# Stress of Kleinman–Bylander projectors

**Problem.** Derive the contribution of a separable nonlocal pseudopotential to the stress in a plane-wave basis. Show that the derivative of the spherical harmonics drops out of the pressure. Evaluate the result for a Gaussian s projector in a free-electron model of lithium.

## 1. Premises and conventions

**Orbitals.** The crystal is periodic, with cell volume $\Omega$ and atoms at $\boldsymbol\tau_I$. The orbitals are

$$\psi_{n\mathbf k}(\mathbf r)=\Omega^{-1/2}\sum_{\mathbf G}c_{n\mathbf k}(\mathbf G)\,e^{i\mathbf q\cdot\mathbf r},\qquad \mathbf q=\mathbf k+\mathbf G .$$

The pseudopotential is norm-conserving, so orthonormality reads $\sum_{\mathbf G}c^*_{n\mathbf k}c_{n'\mathbf k}=\delta_{nn'}$. The weight $w_{n\mathbf k}$ is the occupation, spin included, times the weight of the k point. The weights add up to the number of electrons per cell.

**Potential.** The nonlocal operator, without spin–orbit coupling, is

$$\hat V_{\rm NL}=\sum_\alpha D_\alpha|\beta_\alpha\rangle\langle\beta_\alpha|,\qquad \beta_\alpha(\mathbf r)=p_l(s)\,Y_{lm}(\hat{\mathbf s}),\qquad \mathbf s=\mathbf r-\boldsymbol\tau_I ,$$

with $\alpha=(I,l,m)$. The $Y_{lm}$ are real and orthonormal on the unit sphere. The real radial function $p_l$, whose atom index is suppressed, decays at least exponentially. The real coefficient $D_\alpha$ is the same for all $m$. Neither $p_l$ nor $D_\alpha$ depends on strain.

**Strain.** A homogeneous strain maps $r_a\to r_a+\sum_b\varepsilon_{ab}r_b$ and carries the atoms along at fixed fractional coordinates. The nine components $\varepsilon_{ab}$ are treated as independent. With $E$ the energy per cell, stress and pressure are

$$\sigma_{ab}=\frac1\Omega\frac{\partial E}{\partial\varepsilon_{ab}}\bigg|_{\varepsilon=0},\qquad P=-\frac13\sum_a\sigma_{aa}. \tag{1}$$

A positive pressure thus means that the energy falls on expansion.

**Basis.** The set of integer indices of the vectors $\mathbf G$, the fractional coordinates of the k points and their weights are held fixed. The stress derived here is therefore the derivative at a constant number of plane waves.

## 2. Reduction to an explicit derivative

At self-consistency the total energy is stationary with respect to the coefficients, subject to orthonormality. The occupations are either fixed or make the free energy stationary at a fixed electron number; in the second case $E$ denotes the free energy.

Neither constraint contains $\varepsilon$. The changes of $c_{n\mathbf k}$ and $w_{n\mathbf k}$ caused by the strain are therefore allowed variations, and they leave $E$ unchanged to first order (Hellmann–Feynman theorem). The nonlocal contribution to the stress is the derivative of

$$E_{\rm NL}=\sum_{n\mathbf k}w_{n\mathbf k}\sum_\alpha D_\alpha\,\langle\psi_{n\mathbf k}|\beta_\alpha\rangle\langle\beta_\alpha|\psi_{n\mathbf k}\rangle \tag{2}$$

at fixed coefficients and weights, where $I$ runs over the atoms of one cell. From here on $\sigma_{ab}$ and $P$ denote this contribution.

## 3. The projector in reciprocal space

Insert the expansion

$$e^{-i\mathbf q\cdot\mathbf s}=4\pi\sum_{lm}(-i)^l j_l(qs)\,Y_{lm}(\hat{\mathbf q})\,Y_{lm}(\hat{\mathbf s})$$

into $\Omega^{-1/2}\int e^{-i\mathbf q\cdot\mathbf r}\beta_\alpha(\mathbf r)\,d^3r$, taken over all space. Orthonormality of the harmonics selects one term. Its constant phase $(-i)^l$ cancels between bra and ket in (2) and is dropped. This leaves

$$\beta_\alpha(\mathbf q)=\Omega^{-1/2}F_{lm}(\mathbf q)\,e^{-i\mathbf q\cdot\boldsymbol\tau_I},\qquad F_{lm}=f_l(q)\,Y_{lm}(\hat{\mathbf q}), \tag{3}$$

$$f_l(q)=4\pi\int_0^\infty s^2j_l(qs)\,p_l(s)\,ds. \tag{4}$$

The overlaps are $\langle\beta_\alpha|\psi_{n\mathbf k}\rangle=\sum_{\mathbf G}\beta_\alpha^*(\mathbf q)\,c_{n\mathbf k}(\mathbf G)$. At fixed coefficients, all the strain dependence of (2) lies in the three factors of (3).

## 4. Strain derivative of each factor

**Volume.** The volume becomes $\Omega\det(1+\varepsilon)=\Omega\,[1+\operatorname{tr}\varepsilon+O(\varepsilon^2)]$. Hence

$$\frac{\partial\,\Omega^{-1/2}}{\partial\varepsilon_{ab}}=-\frac12\,\delta_{ab}\,\Omega^{-1/2}.$$

**Form factor.** The scalar products of direct and reciprocal lattice vectors are fixed multiples of $2\pi$. Since $\mathbf q$ has fixed fractional coordinates, it transforms as $\mathbf q\to(1+\varepsilon^{\mathsf T})^{-1}\mathbf q$. To first order $q_j\to q_j-\sum_a\varepsilon_{aj}q_a$, and the chain rule gives

$$\frac{\partial q_j}{\partial\varepsilon_{ab}}=-q_a\delta_{jb},\qquad \frac{\partial F_{lm}}{\partial\varepsilon_{ab}}=-q_a\frac{\partial F_{lm}}{\partial q_b}.$$

**Phase.** The product $\mathbf q\cdot\boldsymbol\tau_I$ becomes $\mathbf q^{\mathsf T}(1+\varepsilon)^{-1}(1+\varepsilon)\boldsymbol\tau_I$, which equals its unstrained value. The phase contributes nothing.

Together these give

$$\frac{\partial\beta_\alpha}{\partial\varepsilon_{ab}}=-\frac12\delta_{ab}\,\beta_\alpha-\beta_{\alpha,ab},\qquad \beta_{\alpha,ab}(\mathbf q)\equiv\Omega^{-1/2}\,q_a\frac{\partial F_{lm}}{\partial q_b}\,e^{-i\mathbf q\cdot\boldsymbol\tau_I}. \tag{5}$$

## 5. The stress

Each term of (2) is an overlap times its complex conjugate, so the product rule gives

$$\frac{\partial E_{\rm NL}}{\partial\varepsilon_{ab}}=2\operatorname{Re}\sum_{n\mathbf k,\alpha}w_{n\mathbf k}D_\alpha\,\langle\psi_{n\mathbf k}|\beta_\alpha\rangle\Big\langle\frac{\partial\beta_\alpha}{\partial\varepsilon_{ab}}\Big|\psi_{n\mathbf k}\Big\rangle .$$

Insert (5). Its first term reproduces the real sum (2), multiplied by $2\times(-\tfrac12)\delta_{ab}$. With (1),

$$\boxed{\;\Omega\,\sigma_{ab}=-\delta_{ab}E_{\rm NL}-2\operatorname{Re}\sum_{n\mathbf k,\alpha}w_{n\mathbf k}D_\alpha\,\langle\psi_{n\mathbf k}|\beta_\alpha\rangle\langle\beta_{\alpha,ab}|\psi_{n\mathbf k}\rangle\;} \tag{6}$$

Equation (6) is the derivative of (2) for any fixed coefficients and weights. Under the stationarity conditions of Section 2 it is the nonlocal part of the total stress.

## 6. Radial and angular parts; the pressure

Since $\partial q/\partial q_b=\hat q_b$, the derivative in (5) splits as

$$q_a\frac{\partial F_{lm}}{\partial q_b}=\hat q_a\hat q_b\;q f_l'(q)\,Y_{lm}+f_l(q)\,T^{lm}_{ab},\qquad T^{lm}_{ab}\equiv q_a\frac{\partial Y_{lm}}{\partial q_b}. \tag{7}$$

At $\mathbf q=0$ the direction $\hat{\mathbf q}$ is undefined, so this point needs a separate argument. By the power series of $j_l$, the function $f_l$ is $q^l$ times a smooth function of $q^2$, and $q^lY_{lm}$ is a polynomial in the components of $\mathbf q$. Thus $F_{lm}$ is smooth, and the left side of (7) vanishes at $\mathbf q=0$.

For $\mathbf q\neq0$, the harmonic is unchanged by the scaling $\mathbf q\to\lambda\mathbf q$ with $\lambda>0$. Differentiating with respect to $\lambda$ at $\lambda=1$ gives

$$\sum_aT^{lm}_{aa}=\mathbf q\cdot\nabla_{\mathbf q}Y_{lm}=0 .$$

The angular term is traceless for every $l$, $m$ and $\mathbf q$. Because $\sum_a\hat q_a^2=1$, the trace of (7) is $qf_l'Y_{lm}$, and the trace of (6) yields

$$\boxed{\;P=\frac{E_{\rm NL}}{\Omega}+\frac{2}{3\Omega}\operatorname{Re}\sum_{n\mathbf k,\alpha}w_{n\mathbf k}D_\alpha\,\langle\psi_{n\mathbf k}|\beta_\alpha\rangle\langle\beta^{\rm rad}_\alpha|\psi_{n\mathbf k}\rangle\;} \tag{8}$$

Here $\beta^{\rm rad}_\alpha$ is (3) with $qf_l'(q)$ in place of $f_l(q)$. The first term of (8) is called the volume term below, and the second the radial term.

## 7. Symmetry of the tensor

The radial part of (7) is symmetric in $a$ and $b$. For the angular part, write $2\operatorname{Re}X=X+X^*$ in (6) and expand the overlaps as a double sum over $\mathbf q$ and $\mathbf q'$. Since $D_\alpha$ and $f_l$ do not depend on $m$, the harmonics enter through

$$K_{ab}=\sum_m\left[T^{lm}_{ab}(\hat{\mathbf q})\,Y_{lm}(\hat{\mathbf q}')+Y_{lm}(\hat{\mathbf q})\,T^{lm}_{ab}(\hat{\mathbf q}')\right].$$

This is the operator $q_a\,\partial/\partial q_b+q'_a\,\partial/\partial q'_b$ applied to the sum in the addition theorem,

$$\sum_mY_{lm}(\hat{\mathbf q})\,Y_{lm}(\hat{\mathbf q}')=\frac{2l+1}{4\pi}\,\mathcal P_l(\mu),\qquad \mu=\hat{\mathbf q}\cdot\hat{\mathbf q}',$$

where $\mathcal P_l$ is the Legendre polynomial. Using $q_a\,\partial\mu/\partial q_b=\hat q_a(\hat q'_b-\mu\hat q_b)$ and its primed counterpart,

$$K_{ab}=\frac{2l+1}{4\pi}\,\mathcal P_l'(\mu)\left[\hat q_a\hat q'_b+\hat q'_a\hat q_b-\mu\,(\hat q_a\hat q_b+\hat q'_a\hat q'_b)\right]. \tag{9}$$

The bracket is symmetric, so $\sigma_{ab}=\sigma_{ba}$. One may therefore use $q_b\,\partial F_{lm}/\partial q_a$ in (5) without changing (6).

The trace of the bracket is $2\mu-2\mu=0$, in agreement with Section 6. Its individual components need not vanish: for $l=1$, with $\mathbf q$ along $x$ and $\mathbf q'$ along $y$, (9) gives $K_{xy}=3/(4\pi)$. The angular term must therefore be kept in the shear stress.

## 8. Illustration: a Gaussian s projector in a free-electron model of Li

**Model.** Each cell holds one atom and $Z$ valence electrons. The atom carries one s projector of the Goedecker–Teter–Hutter form, normalised to $\int_0^\infty s^2p_0^2\,ds=1$:

$$p_0(s)=\frac{2}{\pi^{1/4}r_0^{3/2}}\,e^{-s^2/(2r_0^2)} .$$

The transform (4) and $Y_{00}=(4\pi)^{-1/2}$ give

$$f_0=4\sqrt2\,\pi^{5/4}r_0^{3/2}e^{-q^2r_0^2/2},\qquad F_{00}^2=8\pi^{3/2}r_0^3\,e^{-q^2r_0^2}.$$

The angular term vanishes, and (7) reduces to $q_a\,\partial F_{00}/\partial q_b=-r_0^2\,q_aq_bF_{00}$.

The orbitals are taken as single plane waves, doubly occupied up to $k_F=(3\pi^2Z/\Omega)^{1/3}$. Then $E_{\rm NL}$ is the energy of first order in $D$. Each orbital has $|\langle\beta|\psi\rangle|^2=F_{00}^2/\Omega$, and the weighted sum becomes $2\Omega\int_{q<k_F}d^3q/(2\pi)^3$.

**Energy.** Define $x=k_Fr_0$ and $J_n(x)=\int_0^xt^ne^{-t^2}dt$. Equation (2) gives

$$E_{\rm NL}=\frac{D}{\pi^2}\int_0^{k_F}q^2F_{00}^2\,dq=\frac{8D}{\sqrt\pi}\,J_2(x)=2D\left[\operatorname{erf}x-\frac{2x}{\sqrt\pi}\,e^{-x^2}\right]\equiv\mathcal E(x). \tag{10}$$

**Stress.** The average of $q_aq_b$ over directions is $q^2\delta_{ab}/3$, so (6) becomes

$$\Omega\,\sigma_{ab}=\delta_{ab}\left[-E_{\rm NL}+\frac{16D}{3\sqrt\pi}\,J_4(x)\right]. \tag{11}$$

Integration by parts gives $J_4=\tfrac32J_2-\tfrac12x^3e^{-x^2}$. The term in $J_2$ cancels $-E_{\rm NL}$, leaving

$$\sigma_{ab}=-P\,\delta_{ab},\qquad P=\frac{8D}{3\sqrt\pi\,\Omega}\,x^3e^{-x^2}. \tag{12}$$

**Check by a change of volume.** Since $x\propto\Omega^{-1/3}$, we have $-dE_{\rm NL}/d\Omega=x\,\mathcal E'(x)/(3\Omega)$. With $\mathcal E'=8Dx^2e^{-x^2}/\sqrt\pi$ from (10), this reproduces (12).

**Check by a uniaxial strain.** Apply $\varepsilon_{zz}=\eta$ at fixed weights. The volume is multiplied by $1+\eta$, and each $q^2$ by $g=1-u^2+u^2/(1+\eta)^2$, where $u=\hat q_z$ before the strain. Rescaling the radial variable in (10) by $\sqrt g$ gives

$$E_{\rm NL}(\eta)=\frac1{1+\eta}\int_0^1g^{-3/2}\,\mathcal E\!\left(x\sqrt g\right)du. \tag{13}$$

The central difference $[E_{\rm NL}(\eta)-E_{\rm NL}(-\eta)]/(2\eta\Omega)$ then estimates $\sigma_{zz}$ without using (6).

**Numbers.** Take $Z$ = 1 and the assumed model parameters $\Omega$ = 21 Å³, $r_0$ = 0.35 Å and $D$ = 50 eV. The results belong to this model and are not measured properties of lithium.

| Quantity | Value |
|---|---|
| Fermi wave number $k_F$ | 1.121 Å⁻¹ |
| $x=k_Fr_0$ | 0.3925 |
| $E_{\rm NL}$, from (10) | 4.149 eV |
| Volume term, $E_{\rm NL}/\Omega$ | 31.66 GPa |
| Radial term, $-16DJ_4/(3\sqrt\pi\,\Omega)$ | -1.92 GPa |
| Pressure $P$, from (12) | 29.74 GPa |
| $\sigma_{zz}$, from (13) with $\eta$ = 0.001 | -29.74 GPa |

The finite difference confirms $\sigma_{zz}=-P$. The radial term cancels 6.1 % of the volume term, and the repulsive projector contributes a pressure of **29.7 GPa**.

The volume term and the radial term are compared below with their sum $P$ as functions of the projector radius $r_0$, at fixed $Z$ = 1, $\Omega$ = 21 Å³ and $D$ = 50 eV. For a compact projector, such as the tabulated one with $r_0$ = 0.35 Å, the volume term dominates. The pressure (12) peaks at $x=\sqrt{3/2}$, or $r_0$ = 1.09 Å, and then falls towards zero as the two terms approach $\pm2D/\Omega$ and cancel.

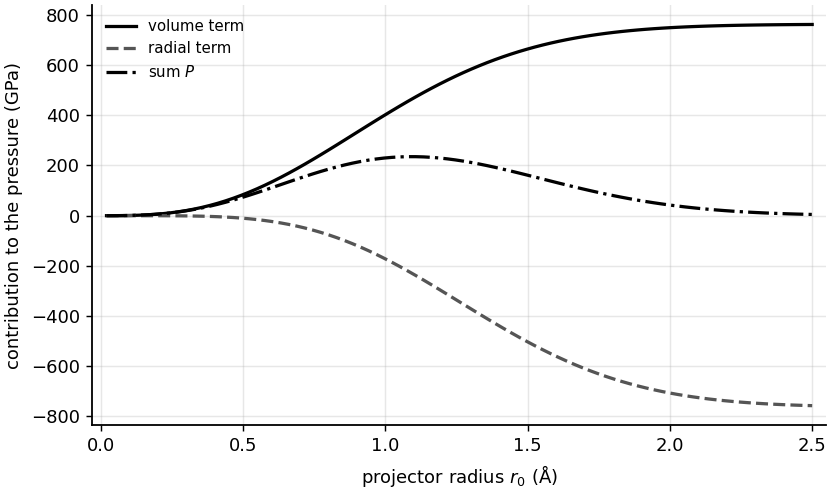

